\section{Constant mobility in the cut-off frequency of a thin-film transistor}

Consider an n-channel transistor with channel length $L$, width $W$ and gate capacitance per area $C_i$. Gate overlaps of length $L_{\mathrm{ov}}$ lie at source and drain. With the source grounded, let $U=V_G-V_T>0$ be the gate overdrive. Define the cut-off frequency as the frequency at which the small-signal gate current equals the channel signal current in magnitude, with source and drain at fixed potential:
\begin{equation}
f_T=\frac{g_m}{2\pi C_G},\qquad g_m=\frac{\partial I}{\partial V_G},\qquad C_G=\frac{\partial Q_G}{\partial V_G}.
\label{eq:def}
\end{equation}
The premises are a gradual channel, quasi-static charge, a uniform $V_T$, ideal contacts, and saturation with the pinch-off point at $x=L$. Each overlap is a parallel-plate capacitor $WC_iL_{\mathrm{ov}}$. For a constant mobility $\mu$ these premises give
\begin{equation}
f_T^{(0)}(\mu)=\frac{\mu U}{2\pi L\left(\frac{2}{3}L+2L_{\mathrm{ov}}\right)}.
\label{eq:const}
\end{equation}
The assumption examined here is that $\mu$ does not depend on the local carrier density.

\subsection*{Where the assumption enters}

Let $u(x)=U-V(x)$ be the local overdrive, so that the mobile charge per area has magnitude $C_iu$. It falls from $U$ at the source to zero at the drain end. Replace the constant mobility by the power law
\begin{equation}
\mu(u)=\mu_U\left(\frac{u}{U_0}\right)^{\gamma},\qquad \gamma\ge 0,
\label{eq:law}
\end{equation}
where $U_0$ is the overdrive at the operating point, held fixed in derivatives, and $\mu_U$ is the mobility at the source end there. Integrating $I=WC_i\mu(u)u\,dV/dx$ along the channel, with $dV=-du$, gives
\begin{equation}
I=\frac{WC_i}{L}\int_0^U\mu(u)\,u\,du,
\qquad
g_m=\frac{WC_i}{L}\,\mu(U)\,U .
\label{eq:gm}
\end{equation}
The transconductance therefore keeps its constant-mobility form, provided that the mobility is the one at the source end. At the operating point, $\mu(U)=\mu_U$.

The charge profile does change. Integrating from the source to $x$ instead of to $L$ gives
\begin{equation}
u(x)=U\left(1-\frac{x}{L}\right)^{1/(2+\gamma)} .
\label{eq:profile}
\end{equation}
For $0<x<L$, a positive $\gamma$ raises $u(x)$. The channel charge is
\begin{equation}
Q_{\mathrm{ch}}=WC_i\int_0^L u\,dx
=\frac{2+\gamma}{3+\gamma}\,WLC_iU .
\label{eq:charge}
\end{equation}
The factor $2/3$ in Eq.~\eqref{eq:const} is thus the value at $\gamma=0$. Differentiating the channel charge and adding the two overlap capacitances yields
\begin{equation}
f_T=\frac{\mu_UU}{2\pi L\left(\frac{2+\gamma}{3+\gamma}L+2L_{\mathrm{ov}}\right)} .
\label{eq:full}
\end{equation}

\subsection*{The first correction}

Since $(2+\gamma)/(3+\gamma)=2/3+\gamma/9+O(\gamma^2)$, comparison at the same source-end mobility gives
\begin{equation}
\frac{f_T}{f_T^{(0)}(\mu_U)}
=1-\frac{\gamma}{6}\,\frac{L}{L+3L_{\mathrm{ov}}}+O(\gamma^2).
\label{eq:first}
\end{equation}
The correction comes from the channel capacitance alone. It tends to $-\gamma/6$ for $L_{\mathrm{ov}}/L\to0$ and vanishes for $L_{\mathrm{ov}}/L\to\infty$. The corresponding scalings at fixed $\mu_U$ and $U$, $f_T\propto1/L^2$ and $f_T\propto1/(LL_{\mathrm{ov}})$, survive the change of mobility law.

The correction changes sign if the mobility is inferred from the saturation current through $I=WC_i\mu_{\mathrm{sat}}U^2/(2L)$. Equation~\eqref{eq:gm} gives $I=WC_i\mu_UU^2/[(2+\gamma)L]$ at the operating point, hence
\begin{equation}
\mu_{\mathrm{sat}}=\frac{2\mu_U}{2+\gamma}.
\label{eq:musat}
\end{equation}
Inserting this mobility in Eq.~\eqref{eq:const} underestimates the transconductance by the factor $1+\gamma/2$, so that
\begin{equation}
\frac{f_T}{f_T^{(0)}(\mu_{\mathrm{sat}})}
=1+\gamma\left[\frac12-\frac{L}{6(L+3L_{\mathrm{ov}})}\right]+O(\gamma^2).
\label{eq:second}
\end{equation}
The bracket lies between $1/3$ and $1/2$. The error in the transconductance therefore outweighs the error in the capacitance to first order.

\subsection*{Size in a self-aligned IGZO transistor}

Take a model of a self-aligned IGZO transistor with $L=$ 1000 nm and $L_{\mathrm{ov}}=$ 100 nm. The assumed parameters are $\gamma=$ 0.2, $U=$ 5 V and $\mu_U=$ 10 cm$^2$/(V\,s).

With $\mu_U$ inserted, Eq.~\eqref{eq:const} gives 9.18 × 10⁸ Hz, whereas Eq.~\eqref{eq:full} gives 8.97 × 10⁸ Hz. The relative correction is −2.35\%; its first-order value from Eq.~\eqref{eq:first} is −2.56\%.

With the saturation-current mobility, 9.09 cm$^2$/(V\,s), Eq.~\eqref{eq:const} gives 8.35 × 10⁸ Hz. The correction needed to recover Eq.~\eqref{eq:full} is now 7.42\%, with the first-order value 7.44\% from Eq.~\eqref{eq:second}.

The ratio $f_T/f_T^{(0)}$ is plotted against $\gamma$ for both choices of mobility in Eq.~\eqref{eq:const}, with $L=$ 1000 nm and $L_{\mathrm{ov}}=$ 100 nm held fixed. It falls below one with $\mu_U$ and rises more steeply above one with $\mu_{\mathrm{sat}}$. The first-order line stays close to the full result for $\mu_{\mathrm{sat}}$, but increasingly overstates the reduction for $\mu_U$ as $\gamma$ grows.

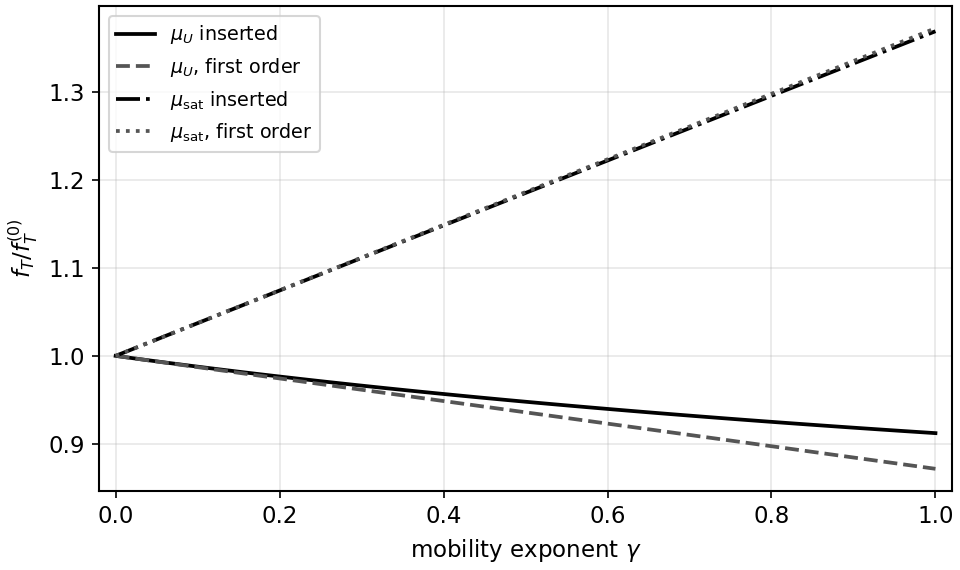

In this model, the choice of mobility thus decides both the sign and the size of the correction. The mobility defined by $g_mL/(WC_iU)$ equals $\mu_U$ by Eq.~\eqref{eq:gm}, and leaves the smaller correction, that of the channel capacitance.